# Minimum-variance floor of a delayed tool-control loop

**Result.** A control input first acts on the reading $d\ge 1$ samples after it is set. The disturbance has weights $\psi_j$ and is driven by independent shocks of variance $s^2$. Then no causal controller brings the variance of the reading below

$$V_{\min}=s^2\sum_{j=0}^{d-1}\psi_j^2 ,$$

and a plant with a stable inverse, apart from its delay, allows a controller that attains this value. For an IMA(1,1) disturbance with parameter $\theta$,

$$V_{\min}=s^2\left[1+(d-1)(1-\theta)^2\right].$$

**Conventions and premises.** Time $t$ counts samples. The reading $y_t$ is a deviation from the setpoint, and the input $u_t$ is a deviation from the command that holds the setpoint without disturbance. The input $u_t$ is set directly after $y_t$ is read. The loop obeys

$$y_t=x_t+n_t,\qquad A(q^{-1})\,x_t=B(q^{-1})\,u_{t-d},\qquad n_t=\sum_{j=0}^{t-1}\psi_j a_{t-j},$$

where $q^{-1}x_t=x_{t-1}$, $\psi_0=1$, $A(0)=1$ and $B(0)\neq0$. The shocks $a_1,a_2,\dots$ are independent, with mean zero and variance $s^2$. All quantities vanish for $t\le0$.

The polynomials $A(z)$ and $B(z)$ have no zeros in $|z|\le1$; for $B$ this is the minimum-phase condition. With $\psi(z)=\sum_j\psi_jz^j$, the power-series coefficients of $1/\psi(z)$ decay geometrically. The model is known to the controller.

## Problem 1: What can be forecast

Split $n_{t+d}$ into a part fixed by the shocks up to time $t$ and a part independent of them. Find the variance of the second part.

### Solution

**Answer.** For $t\ge1$, $n_{t+d}=f_t+e_{t+d}$ with

$$f_t=\sum_{j=d}^{t+d-1}\psi_j a_{t+d-j},\qquad e_{t+d}=\sum_{j=0}^{d-1}\psi_j a_{t+d-j},\qquad \operatorname{Var}e_{t+d}=s^2\sum_{j=0}^{d-1}\psi_j^2 .$$

**Proof.** The shock $a_{t+d-j}$ has an index of at most $t$ exactly when $j\ge d$. The terms with $j\ge d$ therefore form $f_t$, which is a function of $a_1,\dots,a_t$. The terms with $j<d$ contain $a_{t+1},\dots,a_{t+d}$, which are independent of the earlier shocks. Variances of independent terms add, which gives the stated sum.

## Problem 2: The bound for every causal controller

Let $u_t$ be any function, linear or not, of the readings up to time $t$ and the earlier inputs. Show that $\operatorname{Var}y_{t+d}\ge V_{\min}$ for $t\ge1$ whenever this variance is finite.

### Solution

**Answer.** The reading splits into two independent parts,

$$y_{t+d}=e_{t+d}+m_t,\qquad m_t=f_t+x_{t+d},\qquad \operatorname{Var}y_{t+d}=V_{\min}+\operatorname{Var}m_t .$$

**Proof.** The first reading is $y_1=a_1$, so $u_1$ is a function of $a_1$. Suppose that all inputs before time $t$ are functions of shocks no later than their own times. Then $x_t$, which contains inputs up to $u_{t-d}$, and $n_t$ are functions of $a_1,\dots,a_t$. So is $y_t$, and therefore so is $u_t$. By induction this holds at every $t$.

The plant output $x_{t+d}$ contains inputs up to $u_t$ and no later ones. Hence $m_t$ is a function of $a_1,\dots,a_t$, while $e_{t+d}$ is independent of those shocks by Problem 1. The variances add, and $\operatorname{Var}m_t\ge0$ gives the bound.

The mean square obeys the same bound: since $e_{t+d}$ has mean zero, $\mathrm E\,y_{t+d}^2=V_{\min}+\mathrm E\,m_t^2$. It equals $V_{\min}$ if and only if $m_t=0$ with probability one.

## Problem 3: A controller that reaches the bound

Find an input that makes $m_t=0$, and show where the minimum-phase condition enters.

### Solution

**Answer.** The law

$$B(q^{-1})\,u_t=-A(q^{-1})\,f_t$$

gives $x_{t+d}=-f_t$, so that $y_{t+d}=e_{t+d}$ and $\operatorname{Var}y_{t+d}=V_{\min}$.

**Proof.** Insert the law into the plant equation:

$$A(q^{-1})\,x_{t+d}=B(q^{-1})\,u_t=-A(q^{-1})\,f_t .$$

Since $A(0)=1$, this recursion has one solution from rest, $x_{t+d}=-f_t$.

The law uses available data. The plant model gives $x_t$ from past inputs, and $n_t=y_t-x_t$ follows. Because $\psi_0=1$, the newest shock is

$$a_t=n_t-\sum_{j=1}^{t-1}\psi_ja_{t-j}.$$

Since $B(0)\ne0$, the law can be solved for $u_t$.

It remains to follow a wrong starting value.

- An error in the modelled $x_t$ obeys $A(q^{-1})\,\delta x_t=0$ and decays, because $A$ has no zeros in $|z|\le1$.
- The filter from $n_t$ to $f_t$ is $z^{-d}\left[1-E(z)/\psi(z)\right]$ with $E(z)=\sum_{j<d}\psi_jz^j$. Its coefficients decay because those of $1/\psi$ do.
- An error in a past input obeys $B(q^{-1})\,\delta u_t=0$. It decays because $B$ has no zeros in $|z|\le1$. A zero with $|z|<1$ would instead admit a growing error in the input.

## Problem 4: The IMA(1,1) disturbance

Let $n_t-n_{t-1}=a_t-\theta a_{t-1}$ with $|\theta|<1$. Find the floor and a recursion for the forecast $f_t$.

### Solution

**Answer.** The weights are $\psi_0=1$ and $\psi_j=1-\theta$ for $j\ge1$. Hence

$$V_{\min}=s^2\left[1+(d-1)(1-\theta)^2\right],\qquad f_t=f_{t-1}+(1-\theta)(n_t-f_{t-1}),\qquad f_0=0 .$$

**Proof.** The generating function of the weights is

$$\psi(z)=\frac{1-\theta z}{1-z}=1+(1-\theta)(z+z^2+\cdots).$$

The sum in $V_{\min}$ has one term equal to 1 and $d-1$ terms equal to $(1-\theta)^2$.

All weights with $j\ge d$ equal $1-\theta$, so $f_t=(1-\theta)\sum_{i=1}^{t}a_i$, whatever the value of $d$. The disturbance itself is $n_t=a_t+f_{t-1}$. Substituting $a_t=n_t-f_{t-1}$ into $f_t=f_{t-1}+(1-\theta)a_t$ gives the recursion, an exponentially weighted average with weight $1-\theta$.

## Problem 5: The price of a wrong weight

A controller replaces $f_t$ by $g_t=g_{t-1}+\lambda(n_t-g_{t-1})$ with $g_0=0$ and $0<\lambda<2$, and otherwise follows the law of Problem 3. Find the limiting variance of the reading for the IMA(1,1) disturbance.

### Solution

**Answer.**

$$V(\lambda)=V_{\min}+s^2\,\frac{(\lambda-1+\theta)^2}{\lambda(2-\lambda)} .$$

**Proof.** Now $x_{t+d}=-g_t$, so $y_{t+d}=e_{t+d}+\delta_t$ with $\delta_t=f_t-g_t$. From $n_t=a_t+f_{t-1}$,

$$g_t=g_{t-1}+\lambda(\delta_{t-1}+a_t),\qquad f_t=f_{t-1}+(1-\theta)a_t .$$

Subtraction gives

$$\delta_t=(1-\lambda)\,\delta_{t-1}+(1-\theta-\lambda)\,a_t .$$

Since $|1-\lambda|<1$, the variance of $\delta_t$ converges to

$$s^2(1-\theta-\lambda)^2\sum_{i=0}^{\infty}(1-\lambda)^{2i}=s^2\,\frac{(1-\theta-\lambda)^2}{1-(1-\lambda)^2},$$

and $1-(1-\lambda)^2=\lambda(2-\lambda)$. The parts $e_{t+d}$ and $\delta_t$ are independent, so their variances add. The excess vanishes at $\lambda=1-\theta$ and is positive at every other allowed weight.

## Problem 6: Slurry flow in copper polishing

A model loop regulates the slurry flow to a copper polishing platen at a setpoint of 4 cm³/s. The flow meter is read every 0.5 s, and the pump command, a voltage, is held between readings. The command acts on the reading through an assumed dead time of 3 sampling intervals and a first-order lag with an assumed time constant of 1 s and an assumed gain $K$ = 0.8 cm³/s per volt.

The disturbance is IMA(1,1) with assumed $\theta$ = 0.6 and an assumed shock standard deviation $s$ = 0.04 cm³/s. The loop runs with the law of Problem 5 at $\lambda$ = 0.9.

Find $d$, the minimum-variance law and the floor. Compare the gain from retuning with the gain from removing one interval of dead time from an optimally tuned loop.

### Solution

**Answer.** The delay is $d$ = 4 samples. The floor corresponds to a standard deviation of 0.0487 cm³/s, or 1.22 % of the setpoint. Retuning removes 14.6 % of the present variance.

**Delay.** Let $T$ be the sampling interval, $\tau$ the time constant and $k$ the dead time in intervals. Between readings $t$ and $t+1$ the lag receives the constant command $u_{t-k}$. Integrating $\tau\,\dot x+x=Ku_{t-k}$ over the interval gives

$$x_{t+1}=p\,x_t+K(1-p)\,u_{t-k},\qquad p=e^{-T/\tau}.$$

The input thus first acts after $d=k+1$ samples; the hold adds one sample to the dead time. Here $A(z)=1-pz$ and $B(z)=K(1-p)$. Since $0<p<1$, neither has a zero in $|z|\le1$, and the floor is attainable.

**Law.** Problem 3 gives

$$u_t=-\frac{f_t-p\,f_{t-1}}{K(1-p)},$$

with $p$ = 0.607 and $1/[K(1-p)]$ = 3.18 V s/cm³. The forecast $f_t$ follows the recursion of Problem 4 with weight $1-\theta$ = 0.400.

**Variances.** The formulas of Problems 4 and 5 give:

| Loop | Variance divided by $s^2$ | Standard deviation (cm³/s) |
|---|---|---|
| Present weight $\lambda$ | 1.73 | 0.0527 |
| Minimum-variance weight $1-\theta$ | 1.48 | 0.0487 |
| Minimum-variance weight, one interval less dead time | 1.32 | 0.0460 |

Retuning lowers the variance by 0.253 $s^2$. Removing one interval of dead time then lowers it by a further $(1-\theta)^2s^2$, which is 0.160 $s^2$. In this model loop retuning gives the larger reduction. Once the weight is $1-\theta$, no other causal controller lowers the variance further at the same delay, sampling interval and disturbance.

For which starting weights does retuning gain more than the subsequent removal of one interval of dead time? The plot shows the variance reduction from retuning $\lambda$ to $1-\theta$ at fixed $\theta$ = 0.6, with the further reduction from one interval less dead time as a horizontal line. Retuning gains more where the curve lies above this line, at weights below 0.174 or above 0.791, and the present weight $\lambda$ = 0.9 belongs to the upper range.

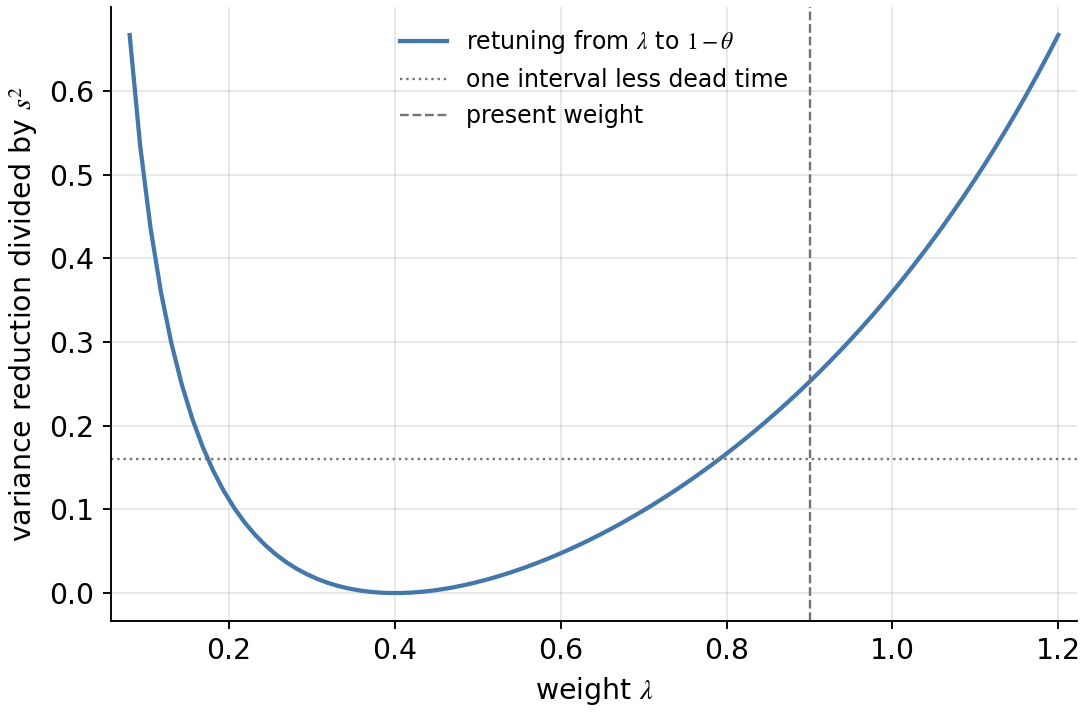

